**Question: Why doesn't Pauli's theorem forbid the time operator $T=p/F$?**

A nonrelativistic electron (mass $m$, charge $-e$) moves on the whole $x$ axis in a uniform field of magnitude $\mathcal E$ = 100 kV/m pointing along $-x$. With $[x,p]=i\hbar$,

$$H=\frac{p^2}{2m}-Fx,\qquad F=e\mathcal E>0 .$$

The operator $T=p/F$ is self-adjoint and seems to run like a clock. How is that allowed? For the initial state $\psi(x)\propto e^{-x^2/4\sigma^2}$ with $\sigma$ = 10 nm, I would also like to find

(a) the mean and standard deviation of $T$ after $t$ = 2 ps,

(b) the product $\Delta H\,\Delta T$,

(c) the effect of $e^{i\varepsilon T/\hbar}$ on $\psi$ for $\varepsilon$ = −5 meV.

**Answer**

Pauli's theorem restricts the spectrum of $H$, and your Hamiltonian meets the restriction.

**The theorem**

Let $H$ and $T$ be self-adjoint, with $U=e^{-iHt/\hbar}$ and $V=e^{i\varepsilon T/\hbar}$. Suppose that, domains included,

$$U^\dagger TU=T+t\quad\text{for all real }t. \tag{1}$$

Exponentiating gives $U^\dagger VU=e^{i\varepsilon t/\hbar}V$, or $V^\dagger U^\dagger V=e^{i\varepsilon t/\hbar}U^\dagger$. Both sides are unitary groups in $t$, so by Stone's theorem their generators agree:

$$V^\dagger HV=H+\varepsilon\quad\text{for all real }\varepsilon. \tag{2}$$

Unitary conjugation preserves the spectrum, which is nonempty. Being invariant under every shift, it is the whole real line.

Next let $P(B)$ be the spectral projector of $H$ on a Borel set $B$ of length $|B|$. For any normalized $\chi$, equation (2) and Fubini's theorem give

$$\int\|P(B)V\chi\|^2\,d\varepsilon=\int\langle\chi|P(B-\varepsilon)|\chi\rangle\,d\varepsilon=|B| .$$

If $|B|=0$, the continuous, nonnegative integrand vanishes everywhere, including at $\varepsilon=0$, so $P(B)=0$. The spectrum is therefore absolutely continuous. Hence **a semibounded or discrete $H$ admits no self-adjoint $T$ obeying (1)**.

**Your electron**

In momentum space $x=i\hbar\,\partial_p$, and

$$H=W(-i\hbar F\,\partial_p)W^\dagger,\qquad W=e^{-ip^3/6mF\hbar}.$$

Thus $H$ is unitarily equivalent to $-Fx$: self-adjoint, with absolutely continuous spectrum $\mathbb R$. Exponentiating gives the evolution

$$\phi(p,t)=e^{-i[p^3-(p-Ft)^3]/6mF\hbar}\,\phi(p-Ft,0).$$

Up to a phase, this is a translation by $Ft$. So $U^\dagger pU=p+Ft$, and $T=p/F$ satisfies (1).

**Numbers**

We need $F$ = 0.100 meV/nm, $\hbar$ = 0.658 meV ps and $\hbar^2/m$ = 76.2 meV nm².

**(a)** Initially $\langle p\rangle=0$ and $\Delta p=\hbar/2\sigma$. The momentum distribution moves rigidly, so $\langle T\rangle=t$ = **2 ps**, with the constant spread

$\Delta T=\dfrac{\hbar}{2F\sigma}$ = (0.658 meV ps)/(2 × 1 meV) = **0.329 ps**.

**(b)** The Gaussian has $\langle p^4\rangle=3(\Delta p)^4$, so the kinetic energy has variance $(\Delta p)^4/2m^2$. Its covariance with $x$ vanishes initially by parity. The conserved energy variance is therefore

$$(\Delta H)^2=F^2\sigma^2+\frac{\hbar^4}{32m^2\sigma^4}.$$

The two terms are (1 meV)² and (0.135 meV)², giving $\Delta H$ = 1.009 meV. Then

$$\Delta H\,\Delta T=\frac\hbar2\sqrt{1+\frac{\hbar^4}{32m^2F^2\sigma^6}},$$

which equals **0.332 meV ps**. This is 1.009 times the Robertson bound $\hbar/2$ that follows from $[T,H]=i\hbar$.

The width $\sigma$ decides how close the product comes to this bound, as the plot of $\Delta H\,\Delta T$ at fixed $\mathcal E$ = 100 kV/m shows. The two terms of the energy variance are equal at $\sigma_c=(\hbar^2/\sqrt{32}\,mF)^{1/3}$ = 5.13 nm. In narrower packets the kinetic term takes over and the product tends to a $\sigma^{-3}$ law, while in wider ones, such as yours at 10 nm, $\Delta H\approx F\sigma$ and the product approaches $\hbar/2$ from above.

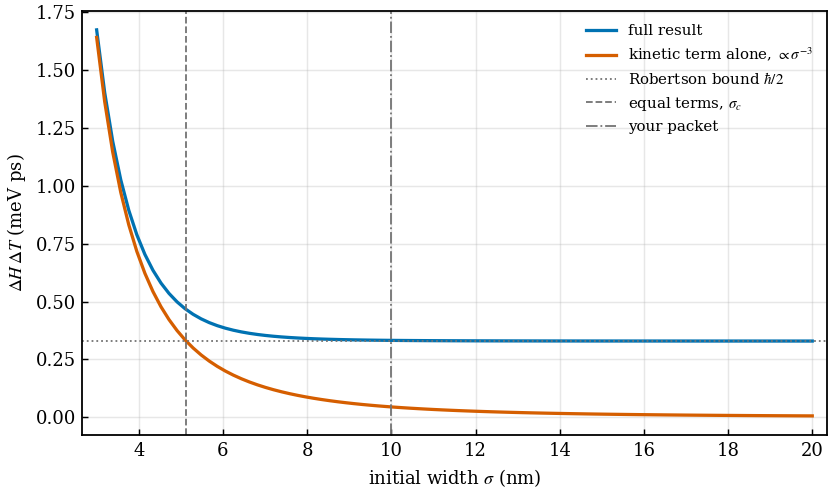

**(c)** Here $V=e^{i\varepsilon p/F\hbar}$ is a translation, $(V\psi)(x)=\psi(x+\varepsilon/F)$. It displaces the packet by

$d=-\varepsilon/F$ = (5 meV)/(0.100 meV/nm) = **50 nm**

along the force. The kinetic energy is unchanged, and the potential energy changes by $-Fd=\varepsilon$. The mean energy thus goes from $\hbar^2/8m\sigma^2$ = 0.0952 meV to **−4.90 meV**, as (2) requires.